\section*{Visible trap window in a wide-gap MOS gate stack}

\subsection*{Model and conventions}

System: a model n-channel MOSFET on a wide-gap oxide semiconductor. The gate is pulsed while the drain bias is stepped through a complete characteristic.

\begin{itemize}
\item Temperature $T=300$ K. Off-time per pulse $t_{\mathrm{off}}=1$ $\mu$s. Duration of the whole sweep $t_{\mathrm{s}}=10$ s.
\item Trap depth $\varepsilon=E_c-E_t>0$. Occupation $f$ is the probability that the trap holds an electron. Trap degeneracy factor: 1.
\item Each on-phase fills all traps. In the off-phase there is no capture, and holes play no part.
\item The conduction band is parabolic and isotropic, with assumed effective mass $m^*=0.3\,m_e$. The capture cross-section has the assumed value $\sigma=0.1$ nm$^2$, independent of energy and field.
\item The interface trap density is uniform, with assumed value $D=0.01$ eV$^{-1}$nm$^{-2}$, from $\varepsilon=0$ to an assumed depth $W=2$ eV.
\item The gate insulator has assumed thickness $d=20$ nm and assumed relative permittivity $\kappa=8$, so $C_{\mathrm{ox}}=\kappa\varepsilon_0/d$ per area.
\end{itemize}

Question: down to which depth do traps release their electrons in each off-phase, and how far does this shift the threshold voltage?

\subsection*{Attempt (wrong)}

\textbf{This attempt contains an error, and its answer is wrong.}

A full trap with emission rate $e_n$ empties as $f=\exp(-e_n t)$, where
\begin{equation}
e_n=\nu\,e^{-\varepsilon/kT},\qquad \nu=\sigma v_{\mathrm{th}}N_c .
\end{equation}
The measurement lasts for the whole sweep, so set
\begin{equation}
t=t_{\mathrm{s}}. \qquad\text{(wrong)}
\end{equation}
The edge of the window, $e_n t=1$, then lies at
\begin{equation}
\varepsilon_{\mathrm{wrong}}=kT\ln(\nu t_{\mathrm{s}}),
\end{equation}
which gives 0.709 eV. Wrong conclusion: traps down to this depth empty in every off-phase.

\subsection*{Symptom}

Take a trap exactly at the claimed edge. Its emission rate is $e_n=1/t_{\mathrm{s}}$. In one off-phase it emits with probability
\begin{equation}
1-e^{-t_{\mathrm{off}}/t_{\mathrm{s}}},
\end{equation}
which is 100 parts per billion. The edge criterion demands $1-e^{-1}$, or 63.2 percent.

Second sign: let $t_{\mathrm{off}}\to0$ at fixed $t_{\mathrm{s}}$. No time is left for emission, yet $\varepsilon_{\mathrm{wrong}}$ does not move.

\subsection*{Faulty line}

The faulty line is $t=t_{\mathrm{s}}$. The sweep consists of many signal periods, and every on-phase resets $f$ to 1. Emission therefore does not accumulate from one period to the next. The time available within a period is
\begin{equation}
t=t_{\mathrm{off}} .
\end{equation}

\subsection*{Mended derivation}

\textbf{Emission rate.} In nondegenerate equilibrium the electron density at the interface is $n=N_c e^{-(E_c-E_F)/kT}$. Capture and emission balance:
\begin{equation}
\sigma v_{\mathrm{th}}n(1-f)=e_n f,\qquad \frac{1-f}{f}=e^{(E_t-E_F)/kT}.
\end{equation}
The Fermi energy cancels, leaving $e_n=\nu e^{-\varepsilon/kT}$. With the mean thermal speed and the band density of states,
\begin{equation}
v_{\mathrm{th}}=\sqrt{\frac{8kT}{\pi m^*}},\qquad
N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2},
\end{equation}
the prefactor is $\nu=81.0$ ns$^{-1}$.

\textbf{Window edge.} In the off-phase $\dot f=-e_n f$ with $f(0)=1$. The emitted fraction is
\begin{equation}
F(\varepsilon)=1-\exp\!\left(-\nu t_{\mathrm{off}}\,e^{-\varepsilon/kT}\right).
\end{equation}
Define the edge by $F=1-e^{-1}$:
\begin{equation}
\boxed{\;\varepsilon^*=kT\ln(\sigma v_{\mathrm{th}}N_c\,t_{\mathrm{off}})\;}
\end{equation}
This gives 0.292 eV. The edge is soft, since
\begin{equation}
F=1-\exp\!\left(-e^{-(\varepsilon-\varepsilon^*)/kT}\right).
\end{equation}
At $2kT$ above the edge (shallower) 99.9 percent of the traps emit; at $3kT$ below it (deeper), 4.86 percent. Because $1-e^{-y}<y$ for $y>0$, the emitted fraction at greater depth is less than $e^{-(\varepsilon-\varepsilon^*)/kT}$. Deep traps thus stay filled and act as nearly fixed charge: negative for acceptor-like traps, zero for donor-like traps.

\textbf{Released electrons.} Substitute $u=\nu t_{\mathrm{off}}e^{-\varepsilon/kT}$ and write $z=\nu t_{\mathrm{off}}$:
\begin{equation}
\Delta n=D\int_0^W F\,d\varepsilon
=D\,kT\int_{z e^{-W/kT}}^{z}\frac{1-e^{-u}}{u}\,du .
\end{equation}
Use
\begin{equation}
\int_0^z\frac{1-e^{-u}}{u}\,du=\ln z+\gamma+E_1(z),\qquad
E_1(z)=\int_z^\infty\frac{e^{-u}}{u}\,du,
\end{equation}
where $\gamma$ is Euler's constant. Here $E_1(z)<e^{-z}/z$, and the part cut off at the lower limit is less than $ze^{-W/kT}$. For both times $t_{\mathrm{off}}$ and $t_{\mathrm{s}}$, each bound is below 0.001. Dropping both terms,
\begin{equation}
\Delta n=D\,kT\left[\ln(\nu t_{\mathrm{off}})+\gamma\right].
\end{equation}

\textbf{Threshold shift.} Losing electrons raises the interface charge by $q\Delta n$, with $q>0$. At fixed surface potential,
\begin{equation}
\Delta V_T=-\frac{q\,\Delta n}{C_{\mathrm{ox}}}.
\end{equation}

\subsection*{Size of the error}

The prefactor $\nu$ and the constant $\gamma$ cancel in the differences:
\begin{equation}
\varepsilon_{\mathrm{wrong}}-\varepsilon^*=kT\ln\frac{t_{\mathrm{s}}}{t_{\mathrm{off}}},
\qquad
|\Delta V_T|_{\mathrm{wrong}}-|\Delta V_T|
=\frac{qD\,kT}{C_{\mathrm{ox}}}\ln\frac{t_{\mathrm{s}}}{t_{\mathrm{off}}}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
 & wrong & mended & excess\\ \hline
Window edge (eV) & 0.709 & 0.292 & 0.417\\
$|\Delta V_T|$ (V) & 0.327 & 0.139 & 0.188
\end{tabular}
\end{center}

The wrong window counts traps that remain filled throughout the off-phase. The voltages are results of the model and scale with the assumed $D$.

Which traps does the wrong window add? The emitted fraction $F$ is plotted against depth $\varepsilon$ for the emission times $t_{\mathrm{off}}=1$ $\mu$s and $t_{\mathrm{s}}=10$ s, with $T=300$ K, $m^*=0.3\,m_e$ and $\sigma=0.1$ nm$^2$ held fixed. Both curves have the same soft edge, but the wrong one lies deeper by 0.417 eV, and the traps between the two steps are the ones it wrongly counts as emptied.

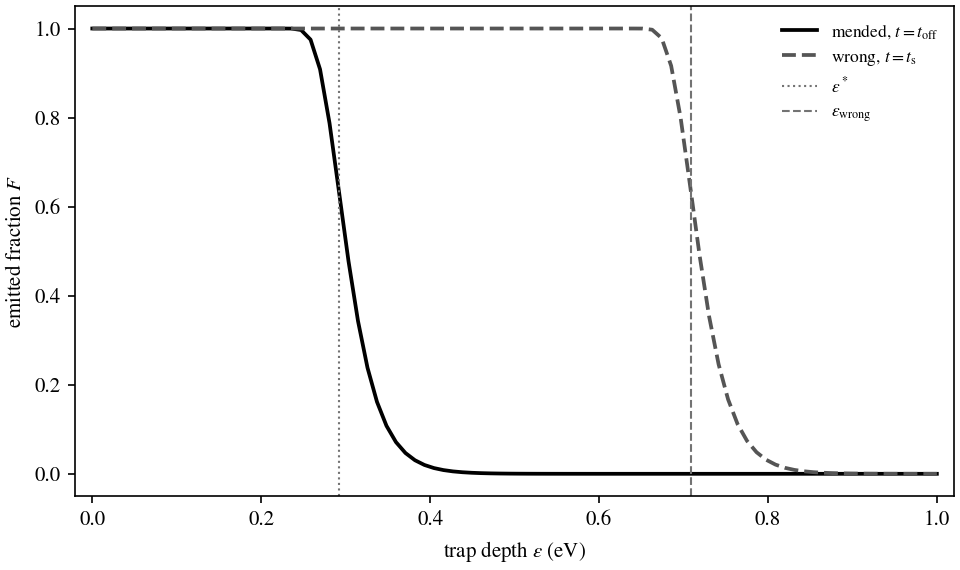

\subsection*{The same slip with a small sinusoidal signal}

Let a small signal of period $P$ and angular frequency $\omega=2\pi/P$ modulate the capture rate $c$. Hold the bias point fixed over many periods, with $E_F=E_t$. Then $f_0=1/2$ and $c_0=e_n$, and to first order
\begin{equation}
\delta\dot f=\tfrac12\,\delta c-2e_n\,\delta f,
\qquad
\frac{\delta f}{\delta f_{\omega\to0}}=\frac{1}{1+i\omega/(2e_n)} .
\end{equation}
The in-phase part falls to one half at $\omega=2e_n$, hence at depth
\begin{equation}
\varepsilon_{\mathrm{ac}}=kT\ln\frac{\nu P}{\pi}.
\end{equation}
For $P=t_{\mathrm{off}}$ this is 0.263 eV. Putting $t_{\mathrm{s}}$ in place of $P$ again adds $kT\ln(t_{\mathrm{s}}/P)$: the signal period sets the response, and the sweep time does not enter.